Ten-year leakage budget of a floating gate

Statement

Let the threshold voltage of a floating-gate cell be allowed to fall by at most the margin ΔV during the storage time t. This demand is equivalent to a bound on the mean leakage current Ī over that time:

Ī ≤ I_b = C_pp·ΔV/t.  (1)

Here C_pp is the interpoly capacitance, between control gate and floating gate, and I_b is called the budget. With q the elementary charge, the permitted number N of lost electrons is the integer part of

N_b = C_pp·ΔV/q.  (2)

The reference cell is a NOR cell with C_pp = 1 fF, ΔV = 0.5 V and t = 10 years. With a year of 365.25 days, t = 3.16 × 10⁸ s. The cell may lose the charge C_pp·ΔV = 5.00 × 10⁻¹⁶ C, so that

I_b = 1.58 × 10⁻²⁴ A,  N = 3120.

On average this is one electron every 1.17 days. Each lost electron lowers the threshold by 0.160 mV.

Question and answers

Each of the following changes is made alone to the reference cell. What are the sign and the size of its effect? Parameters marked as assumed define a model cell, and results that use them belong to that model.

1. The lateral dimensions are halved. The budget and N_b fall to a quarter, and the permitted current density is unchanged.

2. The margin is cut to a third. The budget and N_b fall to a third.

3. The storage time is cut to one year. The budget rises tenfold, and N is unchanged.

4. The capacitance from the floating gate to all electrodes other than the control gate is doubled from an assumed 0.5 fF. The budget and N are unchanged.

5. The leak is no longer constant, but falls by a factor e for each assumed 0.2 V by which the floating gate discharges. The budget is unchanged, and the permitted initial current rises by a factor 2.58.

6. The storage temperature is raised from 300 K to 330 K, and the leak has an assumed activation energy of 0.6 eV. The budget is unchanged, and the retention time falls by a factor 8.25.

7. The electrons leave at random, and the assumed tolerated probability of failure is 10⁻⁹ per cell. The permitted expected current falls by 10.4 %.

Premises

(a) The floating gate is a conductor at potential V_FG. It carries the charge Q = −qn, where n is the number of excess electrons, and it screens the channel from the control gate.

(b) C_pp is constant, and any charge in the dielectrics stays fixed.

(c) The threshold V_T is the control-gate voltage V_CG at which the drain current reaches a fixed value. It is read at a fixed temperature, with all other electrodes at fixed potentials, and the drain current rises monotonically with V_FG.

(d) The leakage current I = dQ/ds, with s the running time, is the sum over all paths. It is counted positive when electrons leave, and I ≥ 0 throughout storage.

Proof

The charge on the floating gate is the sum of the part facing the control gate and the part Q_r facing the channel and the remaining electrodes:

Q = C_pp·(V_FG − V_CG) + Q_r.  (3)

By (a) and (c), the read criterion fixes the floating-gate potential at a value V*, and with it Q_r at a value Q*. Neither value depends on Q, whether or not Q_r is linear in V_FG. Setting V_CG = V_T in (3) gives

V_T = V_T0 − Q/C_pp = V_T0 + qn/C_pp,  (4)

where V_T0 = V* + Q*/C_pp is the threshold of the uncharged cell. Stored electrons therefore raise the threshold, and each one that leaves lowers it by q/C_pp.

Define the threshold loss δ(s) = V_T(0) − V_T(s). By (4) and (d), C_pp·dδ/ds = I, and integration over the storage time gives

δ(t) = (1/C_pp)·∫₀ᵗ I ds = Ī·t/C_pp.  (5)

Since I ≥ 0, the loss does not decrease with time. It stays within the margin during the whole interval if it does so at the end. The condition δ(t) ≤ ΔV is (1). If m electrons have left, δ = mq/C_pp, and the same condition reads m ≤ N_b. Because m is an integer, this proves (2).

Two consequences serve for the predictions. With primes marking the changed cell, (1) gives

I_b′/I_b = (C_pp′/C_pp)·(ΔV′/ΔV)·(t/t′).  (6)

A change that leaves these three quantities alone leaves the budget alone, although it may alter the current that the cell draws. Further, if the charge is treated as continuous and the current is a positive function I(δ) of the loss, separation of variables gives the retention time t_m at which the margin is used up:

t_m = C_pp·∫ dδ/I(δ), taken from δ = 0 to δ = ΔV.  (7)

Change 1: lateral dimensions halved

Reasoning. Keep the layer thicknesses fixed and take each capacitance proportional to its area. Then C_pp falls to a quarter, and each electron moves the threshold four times as far. A quarter of the charge uses up the margin, so the budget falls to a quarter. The area A of the tunnel oxide shrinks by the same factor, and the permitted mean current density J_b = I_b/A through it stays the same.

Calculation. With C_pp′ = 0.250 fF, (1) and (2) give I_b′ = 3.96 × 10⁻²⁵ A and N′ = 780. The step per electron is 0.641 mV. For an assumed area A = 0.1 μm² in the reference cell, J_b = 1.58 × 10⁻¹⁵ A/cm² before and after the change. A leak of fixed current density thus gives the same retention time in both cells. A single leakage path of fixed current gives the smaller cell a quarter of the retention time.

Change 2: margin cut to a third

Reasoning. Divide a fixed threshold range among four levels instead of two, and let the margin be a fixed fraction of the level spacing. The number of gaps goes from one to three, so the margin falls to a third. The step per electron is unchanged, so a third of the charge may be lost in the same time.

Calculation. With ΔV′ = 0.167 V, the budget is I_b′ = 5.28 × 10⁻²⁵ A and N′ = 1040. A constant leak equal to the reference budget uses up the smaller margin after 3.33 years.

Change 3: storage time cut to one year

Reasoning. The time does not appear in (2), so the permitted charge is the same. It may now flow in a tenth of the time, and the budget rises tenfold.

Calculation. Equation (1) gives I_b′ = 1.58 × 10⁻²³ A. The same 3120 electrons may leave at a mean rate of 8.54 per day.

Change 4: remaining capacitance doubled

Let Q_r equal C_r·V_FG plus a term fixed by the potentials of the other electrodes, with C_r constant. Define the total capacitance C_T = C_pp + C_r and the coupling ratio κ = C_pp/C_T.

Reasoning. By (3), a lost charge ΔQ raises V_FG by ΔQ/C_T at fixed V_CG, and a larger C_r makes this rise smaller. The control gate, however, moves V_FG by κ volts per volt, and κ is smaller by the same factor. The change in V_CG that restores V_FG has the magnitude ΔQ/(κC_T) = ΔQ/C_pp. The two effects cancel, and the budget does not respond.

Calculation. Raising C_r from 0.5 fF to 1 fF lowers κ from 0.667 to 0.500. The rise κΔV of the floating-gate potential that uses up the margin falls from 0.333 V to 0.250 V. Multiplied by the respective C_T, both give 5.00 × 10⁻¹⁶ C.

The current drawn by a given leak does respond. The same stored charge on a larger C_T produces a smaller voltage, so a lower leakage resistance should suffice. Let all electrodes be at 0 V in storage, with Q = C_T·V_FG, and let the leak be a resistance R. By (4), the programmed shift W = V_T(0) − V_T0 gives V_FG = −κ(W − δ), so that I = κ(W − δ)/R. For W > ΔV, (7) gives t_m = R·C_T·ln[W/(W − ΔV)], and t_m ≥ t requires

R ≥ t/{C_T·ln[W/(W − ΔV)]}.  (8)

For an assumed W = 3 V, the least resistance falls from 1.15 × 10²⁴ Ω to 8.65 × 10²³ Ω, in the ratio C_T/C_T′ = 0.750.

Change 5: a leak that falls as the gate discharges

For a constant leak, the permitted initial current is I_b itself. Replace it by the model law

I = I₀·exp(−κδ/U),  (9)

where κδ is the rise of the floating-gate potential, κ has its reference value, and U = 0.2 V is the assumed voltage scale. Put y = κΔV/U = 1.67.

Reasoning. Across the margin the current falls by the factor eʸ = 5.29. Its mean lies between its initial and final values, so the permitted I₀ lies between I_b and eʸ·I_b. Setting the current at half the margin equal to I_b gives the estimate I₀/I_b ≈ exp(y/2) = 2.30.

Calculation. Inserting (9) in (7) gives

t_m = C_pp·U·(eʸ − 1)/(κI₀).  (10)

The demand t_m ≥ t becomes

I₀ ≤ I_b·(eʸ − 1)/y = 2.58·I_b = 4.08 × 10⁻²⁴ A.  (11)

The factor in (11) equals exp(y/2)·sinh(y/2)/(y/2). It exceeds the estimate because sinh x > x for x > 0. A cell at this limit ends the storage time with a current of 0.487·I_b, and its mean current is I_b, as (5) requires.

Under this law the first part of the margin is used up fastest, so cutting the margin should cost more time than it does in change 2. With w = exp(y/3), (10) shows that a third of the margin divides t_m by (w³ − 1)/(w − 1) = 1 + w + w² = 5.78, compared with 3 for a constant leak.

Compared with a constant leak I_b, the falling leak (9) with I₀ = 2.58·I_b lowers the threshold faster at first and more slowly later, as the plot of δ(s) shows for the reference cell with κ = 0.667 and U = 0.2 V. Both have the same mean current, so both reach the margin ΔV = 0.5 V after 10 years. A third of that margin is used up after 1.73 years by the falling leak, but only after 3.33 years by the constant one.

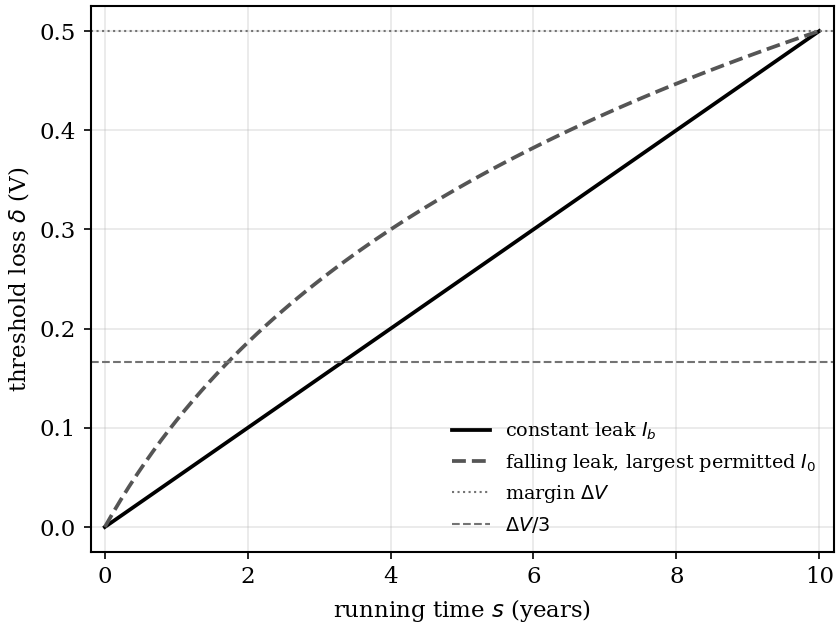

Change 6: storage temperature raised

Let the current at each value of δ be proportional to exp(−E_a/(k_B·T)), where T is the storage temperature, k_B is the Boltzmann constant and E_a = 0.6 eV is the assumed activation energy. Take C_pp and ΔV independent of T, and keep the read temperature fixed.

Reasoning. By (6) the budget stays the same, but the cell spends it faster. The logarithmic slope of the current is d(ln I)/dT = E_a/(k_B·T²), which is 0.0774 per kelvin at T₀ = 300 K. Extending this slope to T₁ = 330 K predicts a current larger by a factor of 10.2. The slope decreases as T rises, so this estimate is an upper bound.

Calculation. The current is multiplied at every δ by

F = exp[(E_a/k_B)·(1/T₀ − 1/T₁)] = 8.25.  (12)

The exponent is T₀/T₁ times that of the estimate. Since F does not depend on δ, it comes out of the integral (7), and t_m is divided by F for any form of I(δ). A cell that just lasts 10 years at T₀ lasts 1.21 years at T₁. To last the full time at T₁, a constant leak must not exceed I_b/F = 1.92 × 10⁻²⁵ A when it is measured at T₀.

Change 7: electrons leave at random

Let the electrons escape independently at a constant rate I_e/q, where I_e is the expected current. The number m lost in the time t then follows a Poisson distribution with mean μ = I_e·t/q and standard deviation √μ. Equations (1) and (2) still hold for each cell, which fails if m > N. Require the probability of failure to be at most the assumed p = 10⁻⁹.

Reasoning. If μ = N_b, the count scatters about the limit itself, and about half of the cells fail. The mean must therefore lie below N_b by some number z of standard deviations. A Gaussian tail of weight p is defined by ½·erfc(z/√2) = p, which gives z = 6.00. Taking √N_b for the standard deviation predicts a fractional reduction of the permitted current of z/√N_b = 10.7 %. The cell of change 1 has a quarter of N_b, so its reduction should be about twice as large, 21.5 %.

Calculation. The probability of failure is

P(μ) = Σ exp(−μ)·μᵐ/m!, summed over m ≥ N + 1.  (13)

On differentiation the terms cancel in pairs and leave dP/dμ = exp(−μ)·μ^N/N!, which is positive. Thus P rises monotonically from 0 to 1, and P(μ) = p has a single root, the largest permitted mean.

For the reference cell, P(N_b) = 0.50, and the root is μ = 2797. The permitted expected current is qμ/t = 1.42 × 10⁻²⁴ A, which is 10.4 % below I_b. For the cell of change 1, the root is μ = 625, and the permitted expected current is 3.17 × 10⁻²⁵ A, which is 19.9 % below that cell's budget.

The permitted expected current density is therefore 1.42 × 10⁻¹⁵ A/cm² in the reference cell and 1.27 × 10⁻¹⁵ A/cm² in the smaller one. With random escape, halving the lateral dimensions lowers the permitted density by 10.7 %, whereas the bound J_b of change 1 stays the same.